\section*{Self-discharge of a floating cell capacitor through an exponential leakage law}

\subsection*{What I assume}

I want the voltage $V(t)$ on a DRAM cell capacitor after its access transistor has been switched off. I take $V$ as the potential of the storage plate minus that of the counter plate, which is held at a fixed potential. The initial value is $V(0)=V_i>0$. I count the leakage current density $J$ as positive when it carries positive charge from the storage plate through the dielectric to the counter plate. My premises are these.

\begin{enumerate}
\item The storage plate floats: the dielectric is the one path by which its charge can leave.
\item The capacitance per area $c$ is uniform over the plate and independent of $V$ and $t$. A capacitor of area $A$ therefore holds the charge $Q=cAV$.
\item The leakage is uniform over the plate and follows the instantaneous voltage,
\begin{equation}
J(V)=J_0\,e^{V/v},\qquad J_0>0,\quad v>0,
\label{eq:law}
\end{equation}
with constant $J_0$ and $v$. Slow polarisation and charge trapping are thereby left out.
\end{enumerate}

The law \eqref{eq:law} gives $J(0)=J_0\neq 0$, whereas an unbiased passive capacitor in equilibrium carries no current. I therefore use it for $V>0$, and further down I work out how far above zero $V$ has to stay.

\subsection*{Charge balance, and where the area goes}

By premise 1 the plate loses charge at the rate $AJ$, so $dQ/dt=-AJ(V)$. With $Q=cAV$ and constant $c$ and $A$ this reads
\begin{equation}
cA\,\frac{dV}{dt}=-A\,J_0\,e^{V/v}
\quad\Longrightarrow\quad
c\,\frac{dV}{dt}=-J_0\,e^{V/v}.
\label{eq:ode}
\end{equation}
The area has cancelled before any integration. Two cells with the same $c$, $J_0$, $v$ and $V_i$ thus follow the same $V(t)$, whatever their areas. The cancellation rests on premises 1 and 2 and on the uniformity of $J$. If a second path drew a current $I_p$ that did not scale with $A$, the right-hand side would gain the term $-I_p/A$, and the area would return.

\subsection*{Integration}

The exponential never vanishes, so I may divide \eqref{eq:ode} by it and separate the variables:
\begin{equation}
e^{-V/v}\,dV=-\frac{J_0}{c}\,dt .
\end{equation}
I integrate from time $0$, where the voltage is $V_i$, to time $t$, where it is $V$. An antiderivative of $e^{-V/v}$ is $-v\,e^{-V/v}$, which gives
\begin{equation}
-v\left(e^{-V/v}-e^{-V_i/v}\right)=-\frac{J_0t}{c}.
\end{equation}
Dividing by $-v$ and moving the initial term across,
\begin{equation}
e^{-V/v}=e^{-V_i/v}+\frac{J_0t}{cv}.
\label{eq:w}
\end{equation}
The right-hand side is positive for $t\ge0$, so I can take its logarithm:
\begin{equation}
\boxed{\,V(t)=-v\ln\!\left[e^{-V_i/v}+\frac{J_0t}{cv}\right]\,}
\label{eq:main}
\end{equation}

At $t=0$ the bracket is $e^{-V_i/v}$ and $V=V_i$, as required. Differentiating \eqref{eq:main} gives $-v$ times $J_0/(cv)$ divided by the bracket. By \eqref{eq:w} the bracket equals $e^{-V/v}$, so $dV/dt=-(J_0/c)\,e^{V/v}$, which is \eqref{eq:ode} again.

Equation \eqref{eq:w} also gives the time at which the formula reaches $V=0$:
\begin{equation}
t_0=\frac{cv}{J_0}\left(1-e^{-V_i/v}\right).
\end{equation}
I use \eqref{eq:main} for $t<t_0$.

\subsection*{The droop and its time scale}

I factor $e^{-V_i/v}$ out of the bracket in \eqref{eq:main}. Its logarithm contributes $V_i$, and the droop $D=V_i-V$ becomes
\begin{equation}
D(t)=v\ln\!\left(1+\frac{t}{\tau}\right),
\qquad
\tau=\frac{cv}{J_0}\,e^{-V_i/v}=\frac{cv}{J(V_i)} .
\label{eq:droop}
\end{equation}
So $\tau$ is the time in which the initial current, held constant, would lower the voltage by $v$.

For $t\ll\tau$ I expand the logarithm to first order and find
\begin{equation}
D\simeq\frac{vt}{\tau}=\frac{J(V_i)\,t}{c},
\end{equation}
a linear droop at the initial current. Since $\ln(1+x)\le x$ for $x\ge0$, this line is an upper bound on $D$ at every later time. The reason is that the current falls as the voltage falls.

For the opposite regime I compare two times a factor of ten apart:
\begin{equation}
D(10t)-D(t)=v\ln\frac{1+10t/\tau}{1+t/\tau}\;\longrightarrow\;v\ln 10
\qquad (t/\tau\to\infty).
\label{eq:decade}
\end{equation}
Each further decade of time then costs the same voltage, and this is the logarithmic droop. Writing $e^{-V_i/v}=J_0\tau/(cv)$ in \eqref{eq:main} gives the equivalent form
\begin{equation}
V(t)=v\ln\frac{cv}{J_0\,(t+\tau)} .
\end{equation}
For $t\gg\tau$ the initial voltage, which enters through $\tau$, drops out of the leading term.

The requirement $V\gg v$ means $e^{-V/v}\ll1$. By \eqref{eq:w} this forces $t\ll cv/J_0$. The logarithmic regime with $V$ well above $v$ is therefore the window
\begin{equation}
\tau\ll t\ll\frac{cv}{J_0},
\end{equation}
whose two ends differ by the factor $e^{V_i/v}$.

\subsection*{How far above $v$ must the voltage stay?}

To answer this I need a law that vanishes at $V=0$. I take the odd completion of \eqref{eq:law}, which assumes a dielectric that leaks equally in both polarities:
\begin{equation}
J_s(V)=J_0\left(e^{V/v}-e^{-V/v}\right)=2J_0\sinh\frac{V}{v}.
\label{eq:odd}
\end{equation}
Let $V_s$ be the voltage under this law, starting from the same $V_i$. I set
\begin{equation}
w=e^{-V_s/v},\qquad w_i=e^{-V_i/v},\qquad s=\frac{J_0t}{cv}.
\end{equation}
From $c\,dV_s/dt=-J_s$ and $dw/dt=-(w/v)\,dV_s/dt$ I get
\begin{equation}
\frac{dw}{ds}=w\left(\frac1w-w\right)=1-w^2
\quad\Longrightarrow\quad
w=\tanh\left(\operatorname{artanh}w_i+s\right).
\label{eq:tanh}
\end{equation}
The exponential law gives $w_e=e^{-V/v}=w_i+s$ instead, by \eqref{eq:w}.

Now I bound the difference while $V>0$, that is, while $w_e<1$. Because $dw/ds\le1$, I have $0<w\le w_e$, and hence $dw/ds\ge1-w_e^2$. Integrating this from $0$ to $s$,
\begin{equation}
w\ge w_i+s-\frac{w_e^3-w_i^3}{3}\ge w_e\left(1-\frac{w_e^2}{3}\right).
\end{equation}
The voltages differ by $V_s-V=v\ln(w_e/w)$, so
\begin{equation}
0\le V_s-V\le -v\ln\left(1-\frac{w_e^2}{3}\right).
\end{equation}
For $0\le x<1$ the inequality $-\ln(1-x)\le x/(1-x)$ holds. With $x=w_e^2/3<1/3$ the denominator exceeds $2/3$, and I arrive at
\begin{equation}
0\le V_s-V\le\frac{v}{2}\left(e^{-V/v}\right)^2.
\label{eq:bound}
\end{equation}
This is what ``well above $v$'' buys: relative to the odd law, the error of \eqref{eq:main} is bounded by a term proportional to the square of $e^{-V/v}$. The area independence does not need this condition, because $A$ cancels for \eqref{eq:odd} in the same way as in \eqref{eq:ode}.

\subsection*{Illustration: an embedded DRAM capacitor charged to 0.9~V}

I treat a model capacitor in the role of a hafnium-oxide embedded DRAM cell, with its counter plate grounded. Its parameters are assumed: $c=$ 0.025~F/m$^2$, $J_0=$ 0.1~nA/cm$^2$ and $v=$ 0.1~V. The cell is charged to $V_i=$ 0.9~V and left floating without refresh for $t=$ 10~s.

The initial leakage is $J(V_i)=$ 810~nA/cm$^2$, and \eqref{eq:droop} gives $\tau=$ 0.309~s. The hold time is thus $t/\tau=$ 32.4 time constants long, and the droop is
\begin{equation}
D=v\ln\left(1+\frac{t}{\tau}\right)=0.351\ \text{V},
\qquad
V=V_i-D=0.549\ \text{V}.
\end{equation}
The initial current held constant would have removed 3.24~V, more than the capacitor held at the start. In the limit \eqref{eq:decade} a decade of time costs 0.230~V.

At the end of the hold $V/v=$ 5.49, and the bound \eqref{eq:bound} limits the difference from the odd law to 850~nV. These values belong to the model capacitor with the assumed parameters. Within that model they hold for any cell area.

Three cells that start at different voltages end up on nearly the same falling line, straight on the logarithmic time axis, so the starting voltage is gradually forgotten. The curves show $V(t)$ from \eqref{eq:main} for starts at $V_i=$ 0.9~V, at $V_i-v$ and at $V_i-2v$, with $c=$ 0.025~F/m$^2$, $J_0=$ 0.1~nA/cm$^2$ and $v=$ 0.1~V held fixed. The vertical line marks $\tau$ for the highest start, around which that curve bends from its initial plateau into the logarithmic droop.

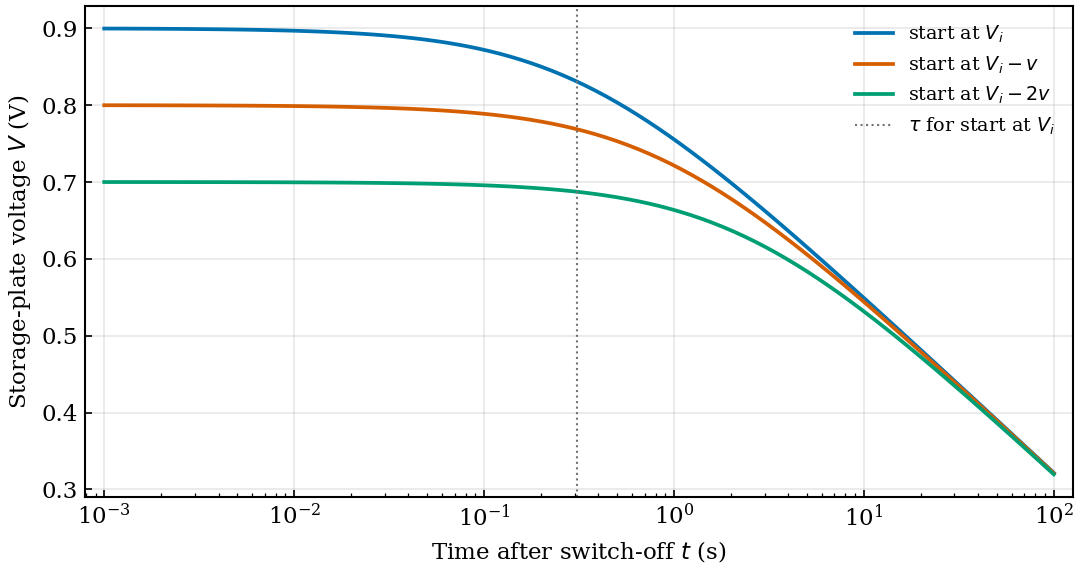

